\section*{Setting and statement}

A Rydberg series is an infinite sequence of bound levels that accumulates at the ionisation threshold. Whether a potential supports one is decided by its tail, which we derive here in two ways.

We use Hartree atomic units ($\hbar=m_e=e=4\pi\varepsilon_0=1$) and the nonrelativistic Hamiltonian of $N$ electrons around a fixed point nucleus of charge $Z\ge N$. The ground state $\Psi$ is a real closed-shell singlet of energy $E_N$. Removing one electron leaves an ion whose ground level, of energy $E_{N-1}$, is an S state separated by a gap from the excited levels. Define
\begin{equation}
I=E_{N-1}-E_N>0,\qquad \kappa=\sqrt{2I},\qquad Q=Z-N+1 .
\end{equation}
Here $I$ is the ionisation energy and $Q$ the charge left behind. For Li$^+$, $Z=3$, $N=2$ and $Q=2$.

The Kohn--Sham (KS) potential $v_s$ is the local, spherical potential whose doubly occupied lowest orbitals reproduce the density $n(r)$ of $\Psi$. We fix its constant by $v_s(\infty)=0$ and split it into nuclear, Hartree and exchange-correlation parts:
\begin{equation}\label{eq:split}
v_s=-\frac{Z}{r}+v_{\rm H}+v_{xc}.
\end{equation}
For an exponentially decaying density, Gauss's law gives $v_{\rm H}=N/r$ at large $r$, up to exponentially small terms.

An orbital of angular momentum $l$, energy $\epsilon$ and radial part $u(r)/r$ obeys
\begin{equation}\label{eq:radial}
-\tfrac12u''+\left[\frac{l(l+1)}{2r^2}+v_s\right]u=\epsilon u ,
\end{equation}
so a bound orbital decays at the rate $\sqrt{-2\epsilon}$. The highest occupied orbital, taken to be an s orbital of energy $\epsilon_{\rm HO}$, therefore dominates the distant density. Its $u$ is proportional to $r\sqrt n$ there, and
\begin{equation}\label{eq:invert}
v_s-\epsilon_{\rm HO}=\frac{(r\sqrt n)''}{2r\sqrt n}
\end{equation}
up to exponentially small terms. For $N=2$ there is one occupied orbital, and \eqref{eq:invert} holds at every $r$.

The local density approximation (LDA) replaces the exchange-correlation energy by the integral of a function of the local density. We take that function to behave as $-\tfrac34Cn^{4/3}$ at low density, with $C>0$. Its derivative is the potential,
\begin{equation}\label{eq:lda}
v_{xc}^{\rm LDA}\simeq-Cn^{1/3},
\end{equation}
where $C=(3/\pi)^{1/3}$ for exchange alone.

We shall show that
\begin{equation}\label{eq:result}
n\propto r^{2Q/\kappa-2}e^{-2\kappa r},\quad \epsilon_{\rm HO}=-I,\quad v_s\simeq-\frac Qr,\quad v_{xc}\simeq-\frac1r
\end{equation}
at large $r$, that this $v_s$ binds infinitely many levels, and that the LDA potential of a neutral atom binds finitely many.

\section*{Route A: ion channels and variational counting}

\subsection*{The density}

Single out the electron at $\mathbf r$ and write the Hamiltonian as
\begin{equation}\label{eq:ham}
H=-\tfrac12\nabla^2-\frac Zr+W+H_{N-1},\qquad W=\sum_{i=2}^N\frac1{|\mathbf r-\mathbf r_i|}.
\end{equation}
Expand $\Psi$ in the eigenstates $\Theta_j$ of the ion Hamiltonian $H_{N-1}$, with $j=0$ the ground level. Sums include the continuum, and spin labels are suppressed:
\begin{equation}
\Psi=\frac1{\sqrt N}\sum_jg_j(\mathbf r)\,\Theta_j,\qquad n=\sum_j|g_j|^2 .
\end{equation}
Projecting $H\Psi=E_N\Psi$ on $\Theta_j$ gives one equation per channel,
\begin{equation}
\left(-\tfrac12\nabla^2-\frac Zr+I_j\right)g_j=-\sum_kW_{jk}\,g_k ,
\end{equation}
where $I_j$ is the energy of $\Theta_j$ minus $E_N$, $I_0=I$, and $W_{jk}=\langle\Theta_j|W|\Theta_k\rangle$. Far from the ion, the multipole expansion gives $W_{jk}=(N-1)\delta_{jk}/r+O(r^{-2})$.

An excited channel has $I_j>I$, so its free solutions decay faster than $g_0$. Its tail is the part driven by $g_0$. On that part $-\tfrac12\nabla^2$ acts as $-I$ to leading order, whence
\begin{equation}
g_j\simeq-\frac{W_{j0}}{I_j-I}\,g_0=O(r^{-2})\,g_0 .
\end{equation}
These channels add terms of relative order $r^{-4}$ to the density and to the equation for $g_0$. Since $\Psi$ and $\Theta_0$ are S states, $g_0$ is spherical, and $u=rg_0$ satisfies
\begin{equation}\label{eq:channel}
\frac{u''}{2u}=I-\frac Qr+O(r^{-2}).
\end{equation}
For $u=r^pe^{-br}$, differentiation gives
\begin{equation}\label{eq:ansatz}
\frac{u''}{2u}=\frac{b^2}2-\frac{pb}r+\frac{p(p-1)}{2r^2}.
\end{equation}
Matching the first two terms to \eqref{eq:channel} fixes $b=\kappa$ and $p=Q/\kappa$. Then $n\simeq u^2/r^2$ is the density in \eqref{eq:result}.

\subsection*{The potential}

Insert this density in \eqref{eq:invert} and use \eqref{eq:ansatz}:
\begin{equation}
v_s-\epsilon_{\rm HO}=I-\frac Qr+O(r^{-2}).
\end{equation}
Because $v_s(\infty)=0$, the constants give $\epsilon_{\rm HO}=-I$, and the remainder gives $v_s\simeq-Q/r$. From \eqref{eq:split},
\begin{equation}
v_{xc}\simeq\frac{-Q+Z-N}{r}=-\frac1r .
\end{equation}

\subsection*{Counting the levels}

Choose $L$ so large that $v_s\le-Q/(2r)$ for $r\ge L$. Take the normalised trial function $u=\sqrt{2/L}\,\sin[\pi(r-L)/L]$ in the shell $L<r<2L$, and zero outside. Its radial kinetic energy is $\pi^2/(2L^2)$. Bounding each remaining term by its largest value in the shell gives
\begin{equation}
\langle\epsilon\rangle\le\frac{\pi^2+l(l+1)}{2L^2}-\frac Q{4L},
\end{equation}
which is negative for $L>2[\pi^2+l(l+1)]/Q$. Shells starting at $L,2L,4L,\dots$ do not overlap, so every combination of their trial functions also has negative energy. By the min--max principle there are infinitely many bound levels for each $l$.

\subsection*{The LDA}

Let the self-consistent LDA solution have a bound highest orbital, and put $\kappa_{\rm L}=(-2\epsilon_{\rm HO}^{\rm LDA})^{1/2}$. Its density decays exponentially, so \eqref{eq:lda} contributes no $1/r$ term to \eqref{eq:split}. Matching with \eqref{eq:ansatz} now gives $b=\kappa_{\rm L}$ and $p=(Z-N)/\kappa_{\rm L}$, so that
\begin{equation}\label{eq:ldatail}
v_{xc}^{\rm LDA}\propto-r^{2(p-1)/3}e^{-2\kappa_{\rm L}r/3},\qquad v_s^{\rm LDA}=-\frac{Z-N}r+\text{exponentially small terms}.
\end{equation}
For $Z=N$ the whole potential decays exponentially. Bargmann's inequality for a spherical potential bounds the number $M_l$ of radial levels with angular momentum $l$:
\begin{equation}
M_l\le\frac B{2l+1},\qquad B=2\int_0^\infty r\,|v_s^{\rm LDA}|\,dr .
\end{equation}
The integrand is bounded at the nucleus and decays exponentially, so $B$ is finite. Each $M_l$ is then finite, and $M_l=0$ once $2l+1>B$. The neutral atom has finitely many bound LDA levels.

\section*{Route B: factorisation and node counting}

\subsection*{The potential}

This route finds the potential first and the density afterwards. Factorise
\begin{equation}
\Psi=\chi(r)\,\Phi(\mathbf r_2,\dots,\mathbf r_N;\mathbf r),\qquad \chi=\sqrt{n/N}.
\end{equation}
The conditional amplitude $\Phi$ describes the other electrons when one is held at $\mathbf r$. Let brackets denote integration over the other positions and summation over all spins. Then $\langle\Phi|\Phi\rangle=1$ for every $\mathbf r$. Differentiating once and twice with respect to $\mathbf r$ gives $\langle\Phi|\nabla\Phi\rangle=0$ and $\langle\Phi|\nabla^2\Phi\rangle=-\langle\nabla\Phi|\nabla\Phi\rangle$.

Apply \eqref{eq:ham} to $\chi\Phi$, project on $\Phi$ and subtract $E_{N-1}\chi$. The cross term $\nabla\chi\cdot\langle\Phi|\nabla\Phi\rangle$ vanishes, leaving
\begin{equation}\label{eq:chi}
-\tfrac12\nabla^2\chi+U\chi=-I\chi ,
\end{equation}
\begin{equation}\label{eq:U}
U=-\frac Zr+\langle\Phi|W|\Phi\rangle+\tfrac12\langle\nabla\Phi|\nabla\Phi\rangle+\langle\Phi|H_{N-1}-E_{N-1}|\Phi\rangle .
\end{equation}

Assume that, as $r$ grows, the other electrons stay localised near the nucleus and $\Phi$ tends to the ion's ground state, spin-coupled to the distant electron. Let the difference $\delta\Phi$ and its gradient be $O(1/r)$, in a norm that includes the ion's energy.

The second term of \eqref{eq:U} is the electrostatic potential of $N-1$ localised electrons, $(N-1)/r+O(r^{-2})$. The third is quadratic in $\nabla\delta\Phi$. The fourth is quadratic in $\delta\Phi$, because $H_{N-1}-E_{N-1}$ annihilates the ion's ground state. Both are $O(r^{-2})$, and so
\begin{equation}
U=-\frac Qr+O(r^{-2}).
\end{equation}
Comparing \eqref{eq:chi} with \eqref{eq:invert} gives $v_s-\epsilon_{\rm HO}=U+I$ at large $r$. Both potentials vanish at infinity, so $\epsilon_{\rm HO}=-I$ and $v_s\simeq-Q/r$. Subtracting the nuclear and Hartree parts leaves
\begin{equation}
v_{xc}\simeq\langle\Phi|W|\Phi\rangle-v_{\rm H}\simeq\frac{N-1}r-\frac Nr=-\frac1r .
\end{equation}
This is the potential of the exchange-correlation hole: the Hartree term counts $N$ electrons, whereas the distant electron is repelled by $N-1$.

\subsection*{The density}

Put $u=r\chi$ and introduce the local decay rate $y=-u'/u$. Equation \eqref{eq:chi} becomes
\begin{equation}\label{eq:riccati}
y^2-y'=2(U+I).
\end{equation}
Inserting $y=y_0+y_1/r+O(r^{-2})$ gives $y_0^2=2I$ and $y_0y_1=-Q$. Normalisability selects $y_0=\kappa$. Integrating $y=\kappa-Q/(\kappa r)$ yields $u\propto r^{Q/\kappa}e^{-\kappa r}$, and $n=Nu^2/r^2$ is again the density in \eqref{eq:result}.

\subsection*{Counting the levels}

By Sturm's oscillation theorem, the number of bound levels with angular momentum $l$ equals the number of nodes, at $r>0$, of the regular solution of \eqref{eq:radial} at zero energy:
\begin{equation}\label{eq:zero}
u''=\left[\frac{l(l+1)}{r^2}+2v_s\right]u .
\end{equation}
For a potential $-q/r$ with $q>0$, one solution is
\begin{equation}
u=\sqrt r\,J_{2l+1}\!\left(\sqrt{8qr}\right),
\end{equation}
where the Bessel function $J_{2l+1}$ has infinitely many zeros. Take $q=Q/2$, so that $v_s<-q/r$ beyond some radius. Sturm's comparison theorem then places a node of the regular solution between each pair of successive Bessel zeros out there. Each $l$ has infinitely many levels.

\subsection*{The LDA}

For the highest LDA orbital, the right side of \eqref{eq:riccati} becomes $2(v_s^{\rm LDA}-\epsilon_{\rm HO}^{\rm LDA})$, so $y\to\kappa_{\rm L}$. The density decays at the rate $2\kappa_{\rm L}$ and its cube root at the rate $2\kappa_{\rm L}/3$. By \eqref{eq:split} and \eqref{eq:lda}, the Coulomb tail has charge $Z-N$.

For $Z=N$, therefore, $2|v_s^{\rm LDA}|<1/(4r^2)$ beyond some radius $R$. The comparison equation $u''=-u/(4r^2)$ has the nodeless solution $\sqrt r$, so the regular solution has at most one node beyond $R$. It has finitely many inside $R$. Moreover, $r^2|v_s^{\rm LDA}|$ is bounded, so for large enough $l$ the bracket in \eqref{eq:zero} is positive everywhere and no node occurs. The total number of levels is finite.

\section*{What each route assumes}

Both routes use the Hamiltonian \eqref{eq:ham}, S ground states for the atom and the ion, and a spherical KS potential that exists and vanishes at infinity. For the LDA, both use the low-density form \eqref{eq:lda} and a spherical self-consistent solution with $\epsilon_{\rm HO}^{\rm LDA}<0$.

Route A assumes that $g_0$ does not vanish, that the multipole expansion can be used term by term in the channel sums, and that the asymptotic density can be differentiated twice. From these premises and the ion's gap it derives that the distant electron leaves the ion in its ground state. Its level count rests on the min--max principle and Bargmann's inequality.

Route B uses no expansion in excited ion states. It assumes $n>0$, and takes the relaxation of $\Phi$ to the ion's ground state, at the stated rate, as a premise. For $N=2$ it gives $v_s=U$ at every radius. Its level count rests on Sturm's theorems for the radial equation.

\section*{Consequences for Li$^+$ and for a donor}

For Li$^+$ the KS tail is $-2/r$ and the LDA tail is $-1/r$. Both counting arguments apply to any attractive Coulomb tail, so the LDA cation keeps a Rydberg series, but with the wrong charge.

To see the tails form, take a model with both electrons in an orbital proportional to $e^{-\zeta r}$, with an assumed $\zeta=2.7$. Then
\begin{equation}
n=\frac{2\zeta^3}{\pi}e^{-2\zeta r},\qquad v_{\rm H}=\frac2r\left[1-(1+\zeta r)e^{-2\zeta r}\right].
\end{equation}
In this product state $\langle\Phi|W|\Phi\rangle=v_{\rm H}/2$, so the hole potential is $-v_{\rm H}/2$. The table gives the effective charge $-rv_s$ from \eqref{eq:split}, with $v_{xc}$ set to the hole potential or to LDA exchange, both evaluated on this model density.

\begin{center}
\begin{tabular}{ccc}
$r$ (bohr) & hole potential & LDA exchange\\
\hline
1/2 & 2.158 & 1.781\\
1 & 2.017 & 1.412\\
2 & 2.000 & 1.125\\
4 & 2.000 & 1.007
\end{tabular}
\end{center}

The columns tend to 2 and 1. A pure tail $-q/r$ has the hydrogenic levels $-q^2/(2\nu^2)$, with principal quantum number $\nu$. At $\nu=4$ the two tails bind by 3.40 eV and 0.850 eV, a factor of 4 apart.

Both effective charges fall from the nuclear charge $Z=3$, but the hole potential levels off at $Q=2$, while LDA exchange goes on down to $Z-N=1$. The curves show $-rv_s$ against $r$ for the model density of Li$^+$ with $\zeta=2.7$. The LDA curve reaches its limit more slowly, because its exchange term follows $n^{1/3}$ and so decays at only a third of the density's rate.

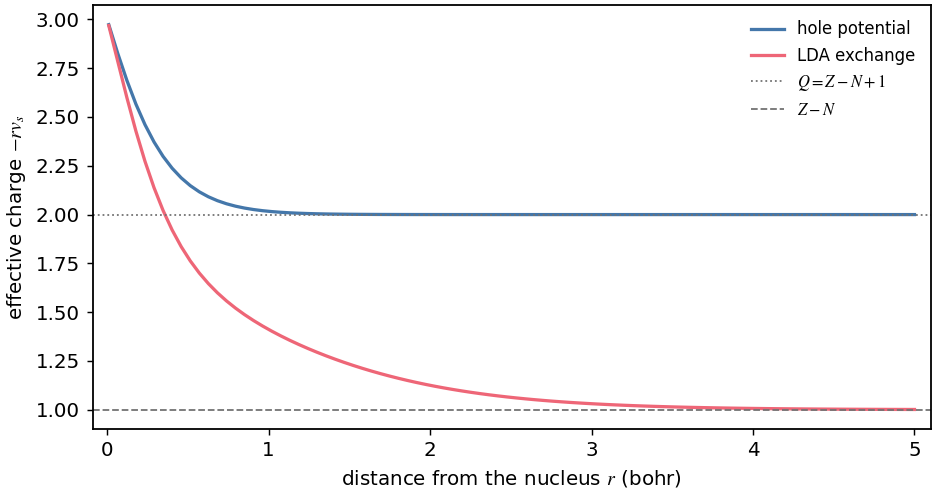

The same Hamiltonian describes a model donor in a semiconductor with one isotropic parabolic band. With an assumed effective mass $m^*=0.3\,m_e$ and an assumed relative permittivity $\varepsilon_r=12$, the energy unit becomes $(m^*/m_e)/\varepsilon_r^2$ hartree, or 56.7 meV. A neutral double donor has $Z=N=2$ and $Q=1$, and the $\nu=4$ level of its pure tail is bound by 1.77 meV. Its KS potential supports an infinite series, while its LDA potential binds finitely many levels.

In linear response, the discrete poles of the KS density response function lie at differences between unoccupied and occupied orbital energies. Those that start from the highest occupied orbital thus accumulate at $-\epsilon_{\rm HO}=I$. For a neutral atom or donor in the LDA, this response function has finitely many discrete poles below its continuum edge $-\epsilon_{\rm HO}^{\rm LDA}$.